CLOSED-VESSEL EXPLOSION PRESSURE OF SILANE-AIR WITH CONDENSED SILICA

RESULT

A closed, rigid, adiabatic vessel holds a uniform stoichiometric mixture of silane and air at absolute pressure P_0 and absolute temperature T_0. The mixture burns completely to condensed silica and steam. The pressure of the burned state is

P_max / P_0 = (n_b / n_u) (T_b / T_0).   (1)

Here n_u is the amount of gas before combustion and n_b the amount of gas after it, both per mole of silane. Condensed silica is left out of n_b. T_b is the burned temperature at which the internal energy of the contents equals its initial value.

For air made of oxygen and nitrogen, with r moles of N2 per mole of O2,

n_u = 3 + 2r,   n_b = 2 + 2r,   n_b / n_u = 1 − 1/(3 + 2r).   (2)

With the assumed ratio r = 3.76, the amounts are n_u = 10.52 and n_b = 9.52, so that n_b/n_u = 0.9049.

If the heat capacities are constant and the silica ends as a liquid, the burned temperature is

T_b = T_0 + (Q_P − R T_0 − L) / C,   (3)

C = 2r c_N + 2 c_W + c_S.   (4)

Q_P is the heat released per mole of silane at constant pressure P_0, with reactants and products both at T_0, silica solid and water gaseous. L is the molar heat of fusion of silica and R the molar gas constant. The molar heat capacities c_N of nitrogen and c_W of steam are taken at constant volume; c_S is that of condensed silica. Silica therefore contributes to the heat balance through c_S and L, while it contributes nothing to the gas count n_b.

PREMISES AND CONVENTIONS

(a) No matter and no heat cross the vessel wall, and the wall does not move. The ignition energy and changes of gravitational energy are left out of the balance.

(b) The burned state is at rest and has one temperature and one pressure. P_max denotes the pressure of this state. Pressure waves during the burn are outside the derivation.

(c) All gases are ideal. The internal energy of each gas then depends on its temperature and amount alone.

(d) Silica is fully condensed. Its volume is neglected beside that of the vessel, and its internal energy depends on temperature and phase alone. The surface energy of the particles is left out.

(e) Combustion is complete, all water is steam, and the products do not dissociate.

(f) For equations (3) and (4), c_N, c_W and c_S are positive constants, and solid and liquid silica have the same c_S. Silica melts at a single temperature T_m > T_0.

Pressures are absolute, and released heats are counted positive. Molar quantities in the energy balance refer to one mole of silane burned.

PROOF

Step 1. Gas count.

One mole of silane needs two moles of oxygen:

SiH4 + 2 O2 + 2r N2 → SiO2(condensed) + 2 H2O(gas) + 2r N2.   (5)

Each side contains 1 mole of Si atoms, 4 of H, 4 of O and 4r of N, so the equation is balanced. The gas on the left amounts to 1 + 2 + 2r = 3 + 2r. On the right, steam and nitrogen amount to 2 + 2r. Division gives

(2 + 2r)/(3 + 2r) = 1 − 1/(3 + 2r),

which proves (2). The gas loses one mole per mole of silane, whatever the value of r:

n_b − n_u = −1.   (6)

Step 2. Pressure ratio.

Let the vessel have volume V and hold N moles of silane before ignition. The ideal-gas law for the initial mixture is

P_0 V = N n_u R T_0.   (7)

After combustion the gas fills the volume V, because the volume of the silica is neglected. Hence

P_max V = N n_b R T_b.   (8)

Dividing (8) by (7) cancels V, N and R and leaves (1).

Step 3. Energy condition.

The first law for the contents reads ΔU = heat received + work received. The heat is zero because the wall is adiabatic. The work is zero because the wall is rigid. Both end states are at rest, so no kinetic energy enters the difference between them. Therefore

U_b(T_b) = U_u(T_0).   (9)

Internal energy is a state function, so its change may be evaluated along any path between the same end states. Take a path with two parts:

first, the reaction at T_0 from reactants to products, with solid silica and gaseous water;
second, the heating of these products from T_0 to T_b.

Write Q_V for the decrease of internal energy in the first part. Equation (9) requires the second part to take up exactly this energy:

Q_V = U_b(T_b) − U_b(T_0).   (10)

Gaseous water at T_0 serves here as an ideal-gas reference state. It need not be a stable state, since the path is a means of calculation.

Step 4. From Q_P to Q_V.

Enthalpy is H = U + PV. For the reaction at T_0 and P_0, the gas contributes n_u R T_0 to PV before the reaction and n_b R T_0 after it. The silica contributes nothing, because its volume is neglected. Thus

H_b − H_u = U_b − U_u + (n_b − n_u) R T_0.

The left side is −Q_P, and U_b − U_u is −Q_V. With (6),

−Q_P = −Q_V − R T_0,   hence   Q_V = Q_P − R T_0.   (11)

The sign follows from the loss of gas. At constant pressure the surroundings do work R T_0 on the shrinking gas, and this work appears in Q_P. A rigid vessel receives no such work.

Step 5. Heating the products.

The products contain 2r moles of nitrogen, 2 moles of steam and 1 mole of silica. Away from the melting point, a temperature rise dT increases their internal energy by

(2r c_N + 2 c_W + c_S) dT = C dT.

Melting adds L, which is also the internal energy of fusion because the volume of the silica is neglected. Since C and L are positive, the energy taken up increases steadily as the products are heated and melted. Each positive Q_V therefore belongs to exactly one burned state within the model. There are three cases.

Solid silica: if Q_V < C(T_m − T_0), then T_b = T_0 + Q_V/C.

Partly melted silica: if C(T_m − T_0) ≤ Q_V ≤ C(T_m − T_0) + L, then T_b = T_m. The melted fraction is [Q_V − C(T_m − T_0)]/L.

Liquid silica: if Q_V > C(T_m − T_0) + L, then

Q_V = C(T_b − T_0) + L.   (12)

Inserting (11) in (12) and solving for T_b gives (3). Inserting (3) in (1) gives the closed form

P_max / P_0 = [(2 + 2r)/(3 + 2r)] [1 + (Q_P − R T_0 − L)/(C T_0)].   (13)

This completes the proof.

CONSEQUENCES

1. Vessel size and initial pressure.

Neither V nor P_0 appears on the right of (13). Under the premises, the pressure ratio is the same for every vessel volume. At fixed T_0, P_max is proportional to P_0.

2. Constant-volume and constant-pressure temperatures.

Let T_P be the burned temperature when the same mixture burns adiabatically at constant pressure P_0 and the silica again ends as a liquid. An ideal gas has a molar heat capacity at constant pressure that exceeds its value at constant volume by R. The enthalpy balance is then

Q_P = (C + n_b R)(T_P − T_0) + L.   (14)

Subtract (12) from (14), and use Q_P − Q_V = R T_0:

R T_0 = C(T_P − T_b) + n_b R(T_P − T_0).

Solving for the temperature difference and using n_b + 1 = n_u gives

T_b − T_P = (R/C)(n_b T_P − n_u T_0).   (15)

The product R(n_b T_P − n_u T_0) is the work of expansion against P_0. In the rigid vessel this energy stays in the contents and heats them. Whenever n_b T_P > n_u T_0, inserting T_P in place of T_b in (1) gives too low a pressure.

3. Volume of the silica.

Let v_S be the molar volume of condensed silica. By (7), the fraction of the vessel that it occupies is

φ = N v_S / V = v_S P_0 / (n_u R T_0).   (16)

The gas then fills V(1 − φ). At the same T_b, the pressure from (1) is multiplied by 1/(1 − φ).

4. Silica that stays in the vapour.

Replace premise (d) by the following model. A fraction x of the silica, with 0 ≤ x ≤ 1, is ideal SiO2 vapour and the rest is liquid. The vapour has the same molar heat capacity c_S at constant volume as the liquid. The molar internal energy of vaporisation U_v then does not depend on temperature. The energy balance becomes

Q_V = C[T(x) − T_0] + L + x U_v,

and comparison with (12) gives

T(x) = T_b − xθ,   θ = U_v / C.   (17)

The amount of gas is n_b + x, so the pressure is

P(x) / P_0 = (n_b + x)(T_b − xθ) / (n_u T_0).   (18)

The derivative of the numerator with respect to x is

(T_b − xθ) − (n_b + x)θ = T_b − (n_b + 2x)θ.   (19)

This derivative is largest at x = 0. If n_b θ > T_b, it is negative on the whole interval, and the pressure falls steadily as x grows. Vaporisation adds gas, but under this condition the cooling that it causes outweighs the added gas. Full condensation then gives the highest pressure in this family of states, and full vaporisation gives the lowest.

NUMERICAL ILLUSTRATION: STOICHIOMETRIC SILANE-AIR IN A GAS CABINET

The cabinet is modelled as a closed, rigid and adiabatic vessel, without ventilation flow or relief opening. It is filled uniformly with the stoichiometric mixture at P_0 = 1 atm and T_0 = 300 K. The air has the assumed ratio r = 3.76 stated above, so the mole fraction of silane is 1/n_u = 9.51 percent.

The thermal parameters are assumed values of the model:

Q_P = 1400 kJ/mol
c_N = 27 J/(mol K)
c_W = 44 J/(mol K)
c_S = 80 J/(mol K)
T_m = 2000 K
L = 10 kJ/mol

Heat capacity. Equation (4) gives C = 371.0 J/(mol K) per mole of silane burned.

Heat release. Equation (11) gives R T_0 = 2.49 kJ/mol and Q_V = 1397.5 kJ/mol.

Phase of the silica. Heating the products to T_m and melting all the silica takes C(T_m − T_0) + L = 641 kJ/mol. This is less than Q_V, so the liquid case applies.

Burned temperature. Equation (3) gives T_b = 4040 K.

Pressure. With n_b/n_u = 0.9049 and T_b/T_0 = 13.47, equation (1) gives

P_max / P_0 = 12.19,
P_max = 12.19 atm = 1235 kPa absolute.

The rise above the initial pressure is P_max − P_0 = 1133 kPa. Counting the silica as gas at the same T_b would multiply P_max by n_u/n_b = 1.105.

Constant-pressure comparison. Equation (14) gives T_P = 3388 K, which is lower than T_b. Inserting it in (1) would give a pressure ratio of 10.22.

Silica volume. For an assumed v_S = 30 cm³/mol, equation (16) gives φ = 1.16 × 10⁻⁴. This is less than 1/1000, and the factor 1/(1 − φ) changes P_max by less than 1 kPa.

Condensation premise. For an assumed U_v = 500 kJ/mol, θ = 1348 K and n_b θ = 1.283 × 10⁴ K. The latter exceeds T_b, so the pressure falls steadily as x grows. At x = 1 the temperature is 2692 K, still above T_m, and the pressure ratio is 8.97. Within this model, every vapour fraction between 0 and 1 gives a pressure ratio between 8.97 and 12.2. The upper value belongs to fully condensed silica.

With the cooling by vaporisation and without it, at fixed T_b, the pressure ratio is plotted against the vapour fraction x for T_0 = 300 K, r = 3.76 and U_v = 500 kJ/mol, with the other thermal parameters as above. The added gas alone would raise the ratio from 12.2 to 13.5, whereas with the cooling it falls to 8.97.

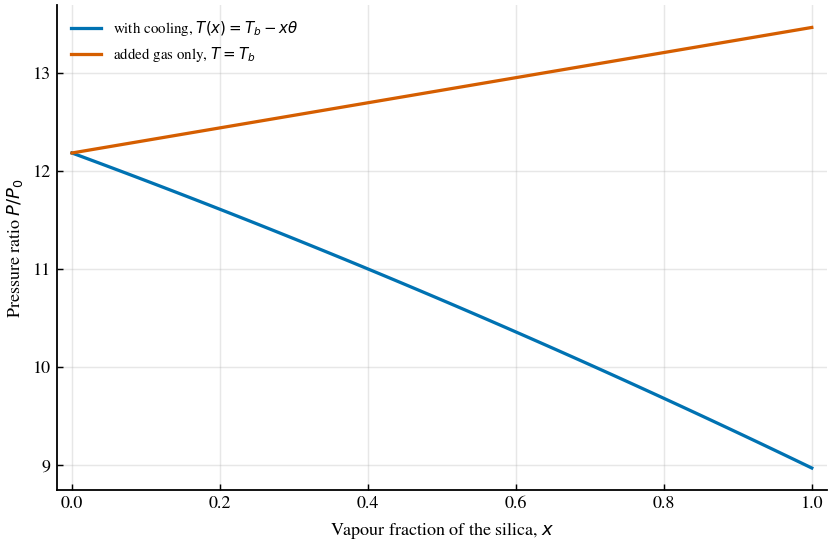

These temperatures and pressures belong to the model with its assumed thermal parameters and without dissociation. For the fully condensed end state, the model cabinet reaches an absolute pressure of 12.2 atm.